# How do I infer the intersite interaction and the distance to charge order from static susceptibilities in extended DMFT?

## Question

I model Sn adatoms on Si(111) by one half-filled orbital per site of a triangular lattice with spacing $a$:

$$H=-\sum_{ij\sigma}t_{ij}c^\dagger_{i\sigma}c_{j\sigma}-\mu\sum_i n_i+U\sum_i n_{i\uparrow}n_{i\downarrow}+\frac12\sum_{i\ne j}V_{ij}\,\delta n_i\,\delta n_j ,$$

with $\delta n_i=n_i-1$ and $V_{ij}=Va/|\mathbf R_i-\mathbf R_j|$. The strength $V>0$ is unknown.

I have static charge susceptibilities (per site, both spins) of the homogeneous state at $T=$ 300 K. They are made up for this exercise and rounded as data are. The errors are independent standard deviations.

| Wave vector | $\chi_{\mathbf q}$ (1/eV) | Error |
|---|---|---|
| K, the zone corner | 5.1 | 2 % |
| M, the midpoint of the zone edge | 4.0 | 2 % |
| P, two thirds of the way from the centre to M | 2.4 | 2 % |

A separate value for the on-site susceptibility is $\chi_{\rm loc}=$ 2.7 ± 0.1 /eV.

Where does the retarded interaction of extended dynamical mean-field theory (EDMFT) come from, and how do I get it and $V$ from these numbers, with error bars? Can I test for charge order with $1+V_{\rm K}\chi_{\rm loc}=0$?

## Answer

In EDMFT, $1/\chi_{\mathbf q}$ is a straight line when plotted against the lattice Fourier transform of $1/r$. Its slope and intercept fix $V$ and the static part $\Lambda(0)$ of the retarded interaction. The test for charge order must contain $V_{\rm K}-\Lambda(0)$ in place of $V_{\rm K}$.

### Conventions

Set $\hbar=1$ and $\beta=1/k_BT$, and let $\nu$ be a bosonic Matsubara frequency. Define

$$\chi_{ij}(i\nu)=\int_0^\beta d\tau\,e^{i\nu\tau}\langle\delta n_i(\tau)\,\delta n_j(0)\rangle .$$

With this sign $\chi$ is positive, and a static potential energy $\varphi_{\mathbf q}$ induces the density $-\chi_{\mathbf q}\varphi_{\mathbf q}$. The Green function is $G=-\langle T_\tau c\,c^\dagger\rangle$. The zone average $\langle\cdots\rangle_{\mathbf q}$ is normalised to one, so $V_{\mathbf q}=\sum_{j\neq0}V_{0j}e^{i\mathbf q\cdot\mathbf R_j}$ has zero average. The state is taken to be homogeneous and paramagnetic, with $\langle n_i\rangle=1$.

### 1. The cavity construction

Start on a hypercubic lattice in $d$ dimensions. Scale $t_{ij}$ and $V_{ij}$ as $d^{-\ell/2}$, where $\ell$ is the number of nearest-neighbour steps from $i$ to $j$. Powers of $d$ are counted order by order in $t$ and $V$ about the homogeneous state.

Single out site 0. It couples to the rest, the cavity system, through hopping and through $\delta n_0\,\phi$, with $\phi=\sum_jV_{0j}\delta n_j$. Integrating out the cavity system gives a series in the cumulants of $\phi$. For the shell of nearest neighbours the counting is as follows.

- Removing site 0 shifts the density of each neighbour by $O(1/d)$. The mean of $\phi$ is therefore of order $d\cdot d^{-1/2}\cdot d^{-1}$ and vanishes as $d\to\infty$.
- The cumulant of order $m\ge2$ carries $d^{-m/2}$ from the couplings and $d$ from the first site sum. Each further distinct neighbour gives a factor $d$ from its sum and a factor $1/d$ because it is two steps from the others. The total is $O(d^{1-m/2})$.

The second cumulant thus survives, and $\phi$ is Gaussian:

$$\Big\langle e^{-\int\delta n_0\phi}\Big\rangle=\exp\Big[\frac12\iint\delta n_0(\tau)\langle\phi(\tau)\phi(\tau')\rangle\,\delta n_0(\tau')\Big].$$

The same counting applies to the hopping. The mixed second cumulant vanishes because the cavity system conserves particle number. Site 0 then has the impurity action

$$S=\int d\tau\Big[\sum_\sigma c^\dagger_\sigma(\partial_\tau-\mu)c_\sigma+Un_\uparrow n_\downarrow\Big]+\iint d\tau\,d\tau'\Big[\sum_\sigma c^\dagger_\sigma(\tau)\Delta(\tau-\tau')c_\sigma(\tau')+\frac12\delta n(\tau)\Lambda(\tau-\tau')\delta n(\tau')\Big],$$

with

$$\Delta=\sum_{ij}t_{0i}G^{(0)}_{ij}t_{j0},\qquad \Lambda=-\sum_{ij}V_{0i}\,\chi^{(0)}_{ij}\,V_{j0}. \tag{1}$$

The superscript marks the cavity system. Since $n_\uparrow n_\downarrow=(\delta n^2+\delta n)/2$, the terms quadratic in $\delta n$ combine into the **retarded interaction** $U+\Lambda(i\nu)$. The matrix $\chi^{(0)}$ is positive, so $\Lambda(i\nu)\le0$: the surrounding charges screen $U$.

### 2. Closing the equations

Let $\Pi$ be the sum of the diagrams of $\chi$ that cannot be split by cutting one intersite $V$ line. Then $\chi=\Pi-\Pi V\chi$, or $\chi^{-1}=\Pi^{-1}+V$ as matrices in the sites.

A contribution to $\Pi_{ij}$ between neighbours has at least two lines joining them. It is $O(1/d)$, against $O(d^{-1/2})$ for $V_{ij}$. To leading order $\Pi$ is therefore local, and it is unchanged when another site is removed. Hence $\chi^{(0)}$ is the inverse of $\Pi^{-1}+V$ with row and column 0 deleted. Block inversion and (1) give

$$\frac1{\chi_{00}}=\Pi^{-1}-\sum_{ij}V_{0i}\chi^{(0)}_{ij}V_{j0}=\Pi^{-1}+\Lambda .$$

Site 0 is the impurity, so $\chi_{00}=\chi_{\rm imp}$. Eliminating $\Pi$ gives the EDMFT equations

$$\boxed{\chi_{\mathbf q}(i\nu)^{-1}=\chi_{\rm imp}(i\nu)^{-1}+V_{\mathbf q}-\Lambda(i\nu),\qquad\langle\chi_{\mathbf q}(i\nu)\rangle_{\mathbf q}=\chi_{\rm imp}(i\nu).} \tag{2}$$

The same inversion with a local self-energy gives $G_{\mathbf k}^{-1}=G_{\rm imp}^{-1}+\Delta-\epsilon_{\mathbf k}$ and $\langle G_{\mathbf k}\rangle_{\mathbf k}=G_{\rm imp}$, where $\epsilon_{\mathbf k}$ is the band dispersion.

For your triangular lattice I adopt the locality of $\Pi$ and of the self-energy as premises. All results below belong to that model.

### 3. The charge-order criterion

From here on all susceptibilities and $\Lambda$ are static. Equation (2) reads

$$\chi_{\mathbf q}=\frac{\chi_{\rm imp}}{1+(V_{\mathbf q}-\Lambda)\chi_{\rm imp}} .$$

The numerator is bounded. By (1), $\Lambda$ is minus a response function and can be represented by oscillators coupled linearly to $\delta n$. The spectral representation of this impurity gives $\langle\delta n(\tau)\delta n(0)\rangle\le\langle\delta n^2\rangle\le1$, so $\chi_{\rm imp}\le\beta$.

At $T>0$ a divergence must therefore come from the denominator, which is smallest at the wave vector $\mathbf Q$ that minimises $V_{\mathbf q}$. A continuous transition to charge order requires

$$\boxed{D\equiv1+\big[V_{\mathbf Q}-\Lambda(0)\big]\chi_{\rm imp}(0)=0.} \tag{3}$$

In the homogeneous state $D=\chi_{\rm imp}/\chi_{\mathbf Q}$ lies between 0 and 1 and measures the distance from that instability.

### 4. The lattice sum

Write $V_{\mathbf q}=Vv_{\mathbf q}$ and measure lengths in units of $a$. Split $1/R$ into $\operatorname{erfc}(\eta R)/R$ and $\operatorname{erf}(\eta R)/R$, and apply Poisson summation to the second part. This gives the Ewald form

$$v_{\mathbf q}=\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\eta R)}{R}\cos(\mathbf q\cdot\mathbf R)+\frac{4\pi}{\sqrt3}\sum_{\mathbf G}\frac{\operatorname{erfc}(|\mathbf q+\mathbf G|/2\eta)}{|\mathbf q+\mathbf G|}-\frac{2\eta}{\sqrt\pi},$$

where $\mathbf G$ runs over the reciprocal lattice and $\eta>0$ is arbitrary. At the zone corner $v_{\rm K}=$ −1.542.

Define $x_{\mathbf q}=v_{\mathbf q}-v_{\rm K}$. I evaluate zone averages by quadrature over the irreducible triangle of the zone. This gives $\langle x_{\mathbf q}\rangle_{\mathbf q}=$ 1.542, equal to $-v_{\rm K}$ as $\langle v_{\mathbf q}\rangle_{\mathbf q}=0$ requires. At every node $x_{\mathbf q}$ is positive, so I take $\mathbf Q={\rm K}$, a charge pattern with three adatoms per cell.

### 5. Inverting the data

Equation (2) becomes a straight line,

$$y_{\mathbf q}\equiv\frac1{\chi_{\mathbf q}}=g+Vx_{\mathbf q},\qquad g=\Pi^{-1}+Vv_{\rm K}. \tag{4}$$

To first order $y$ has the same relative error as $\chi$, which fixes its standard deviation $\sigma$.

| Point | $x$ | $y$ (eV) | $\sigma$ (eV) | Fitted $y$ (eV) |
|---|---|---|---|---|
| K | 0 | 0.1961 | 0.0039 | 0.1984 |
| M | 0.1378 | 0.2500 | 0.0050 | 0.2452 |
| P | 0.6518 | 0.4167 | 0.0083 | 0.4195 |

Minimise $\sum w\,(y-g-Vx)^2$ over the three points, with weights $w=1/\sigma^2$. With $S_n=\sum wx^n$, $Y_n=\sum wx^ny$ and $N=S_0S_2-S_1^2$, the solution is

$$g=\frac{S_2Y_0-S_1Y_1}{N},\qquad V=\frac{S_0Y_1-S_1Y_0}{N}.$$

At fixed weights, errors $\delta y$ in the data shift these by

$$\delta g=\frac1N\sum w\,(S_2-S_1x)\,\delta y,\qquad \delta V=\frac1N\sum w\,(S_0x-S_1)\,\delta y .$$

The $\delta y$ are independent and have variances $1/w$. Squaring and averaging gives

$$\sigma_g^2=\frac{S_2}{N},\qquad\sigma_V^2=\frac{S_0}{N},\qquad\operatorname{cov}(g,V)=-\frac{S_1}{N}. \tag{5}$$

Your data yield

- $V=$ **0.339 ± 0.014 eV**,
- $g=$ **0.1984 ± 0.0034 eV**,

with a correlation coefficient of -0.52. The minimised sum is 1.42 for one degree of freedom. This sum tests the premise of a local $\Pi$, which forces the three points onto one line.

The point P supplies the lever arm for the slope. From K and M alone the error of $V$ would be $(\sigma_{\rm K}^2+\sigma_{\rm M}^2)^{1/2}/x_{\rm M}=$ 0.046 eV.

The parameters $U$ and $t_{ij}$ enter (4) through the single number $\Pi^{-1}=g-Vv_{\rm K}=$ 0.72 eV, so these data cannot fix them separately.

To express $V$ as a screening constant, write $V=e^2/(4\pi\varepsilon_0\varepsilon_{\rm eff}a)$ with an assumed model spacing $a=$ 0.67 nm. Then $\varepsilon_{\rm eff}=$ 6.34 ± 0.26, with the same relative error as $V$. For point charges on the surface of a dielectric half-space, the method of images gives $\varepsilon_{\rm eff}=(1+\varepsilon)/2$. The compiled static value for Si, $\varepsilon=$ 11.7 (Ioffe Institute), makes this 6.35. The exercise data agree with that model within one standard deviation.

### 6. The impurity quantities and their errors

The self-consistency condition in (2) supplies the rest:

$$\chi_{\rm imp}=\Big\langle\frac1{g+Vx_{\mathbf q}}\Big\rangle_{\mathbf q},\qquad\Lambda=\frac1{\chi_{\rm imp}}-g+Vv_{\rm K},\qquad D=g\,\chi_{\rm imp}. \tag{6}$$

To carry the errors through, define

$$\rho=\frac{\langle\chi_{\mathbf q}^2\rangle_{\mathbf q}}{\chi_{\rm imp}^2},\qquad\kappa=\rho D .$$

Here $\rho=$ 1.255 and $\kappa=$ 0.687. Differentiating under the average gives $\partial\chi_{\rm imp}/\partial g=-\rho\chi_{\rm imp}^2$.

The functions $\chi_{\rm imp}$, $\Lambda$ and $D$ are homogeneous in $(g,V)$, of degrees $-1$, $1$ and $0$. Euler's theorem therefore gives the derivatives with respect to $V$ without a further integral:

$$\frac{\delta\chi_{\rm imp}}{\chi_{\rm imp}}=-\kappa\frac{\delta g}{g}-(1-\kappa)\frac{\delta V}{V},$$

$$\delta\Lambda=(\rho-1)\,\delta g+\big[\Lambda-(\rho-1)g\big]\frac{\delta V}{V},$$

$$\frac{\delta D}{D}=(1-\kappa)\Big(\frac{\delta g}{g}-\frac{\delta V}{V}\Big).$$

Each has the form $\delta f=f_g\,\delta g+f_V\,\delta V$, with variance

$$\sigma_f^2=f_g^2\sigma_g^2+f_V^2\sigma_V^2+2f_gf_V\operatorname{cov}(g,V).$$

Inserting (5) gives

| Quantity | Inferred value |
|---|---|
| $\chi_{\rm imp}(0)$ | 2.758 ± 0.034 /eV |
| $\Lambda(0)$ | -0.359 ± 0.018 eV |
| $D$ | 0.547 ± 0.009 |

Because $0<\kappa<1$, the negative covariance reduces the error of $\chi_{\rm imp}$ and enlarges that of $D$. The larger part of the error of $\Lambda$ comes from $V$.

Your on-site value was not used in the fit, so it is an independent test of the straight line (4), extended over the whole zone. It agrees with the inferred $\chi_{\rm imp}$ within its error.

Your proposed test gives $1+V_{\rm K}\chi_{\rm loc}=$ -0.41. The negative sign would declare unstable a state whose $\chi_{\rm K}$ is finite and positive. The reason is that $\chi_{\rm loc}^{-1}=\Pi^{-1}+\Lambda$ already contains the reaction of the surrounding charges. Subtracting $\Lambda$ in (3) keeps that reaction from being counted twice.

The three measured values of $1/\chi_{\mathbf q}$, plotted against $x_{\mathbf q}$, lie close to the straight line (4) with slope $V=$ 0.339 eV and intercept $g=$ 0.1984 eV. Condition (3) would require the line to pass through the origin, as the lower one of the same slope does. The fitted intercept divided by the height of the horizontal line, the inferred $1/\chi_{\rm imp}$, is the distance from that instability, $D=$ 0.547.

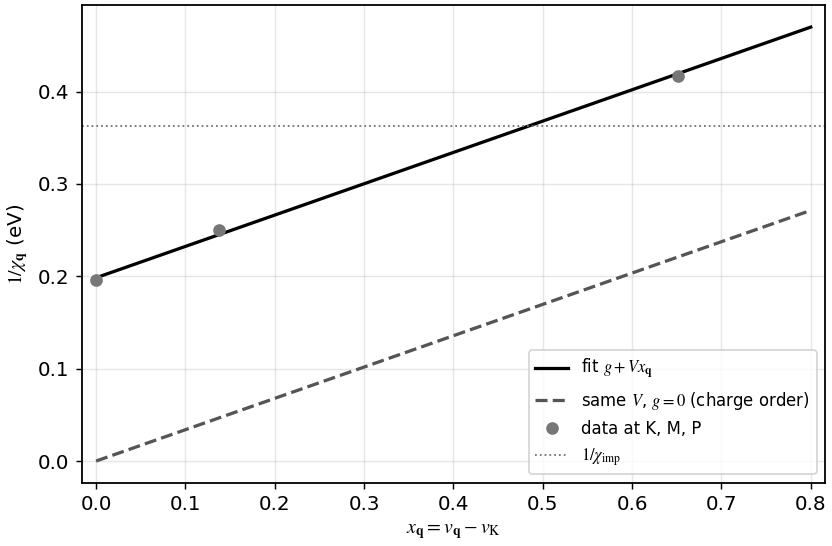

### 7. Can $D$ reach zero on this lattice?

The Ewald form shows that $v_{\mathbf q}$ is smooth near K. Since K is a minimum, there is a constant $C>0$ with $x_{\mathbf q}\le Ck^2$ for $k=|\mathbf q-{\rm K}|\le k_0$, in a disc that fits inside one reciprocal cell of area $\Omega$. Keeping that disc alone in (6) gives

$$\beta\ge\chi_{\rm imp}\ge\frac1\Omega\int_0^{k_0}\frac{2\pi k\,dk}{g+VCk^2}=\frac{\pi}{\Omega VC}\ln\Big(1+\frac{VCk_0^2}{g}\Big),$$

and hence

$$g\ge\frac{VCk_0^2}{e^{\beta\Omega VC/\pi}-1}>0 .$$

On the planar lattice, a homogeneous solution of (2) therefore has $D>0$ at every $T>0$. The bound on $g$ falls exponentially on cooling, so it allows (3) to be approached as $T\to0$. In three dimensions the corresponding integral $\int k^2dk/(g+VCk^2)$ stays finite at $g=0$, and this obstruction is absent. Condition (3) concerns infinitesimal modulations and leaves a first-order transition open.

Your data thus describe a state that is stable against small charge modulations, with the response at K enhanced over the local one by the factor $1/D=$ 1.83 ± 0.03.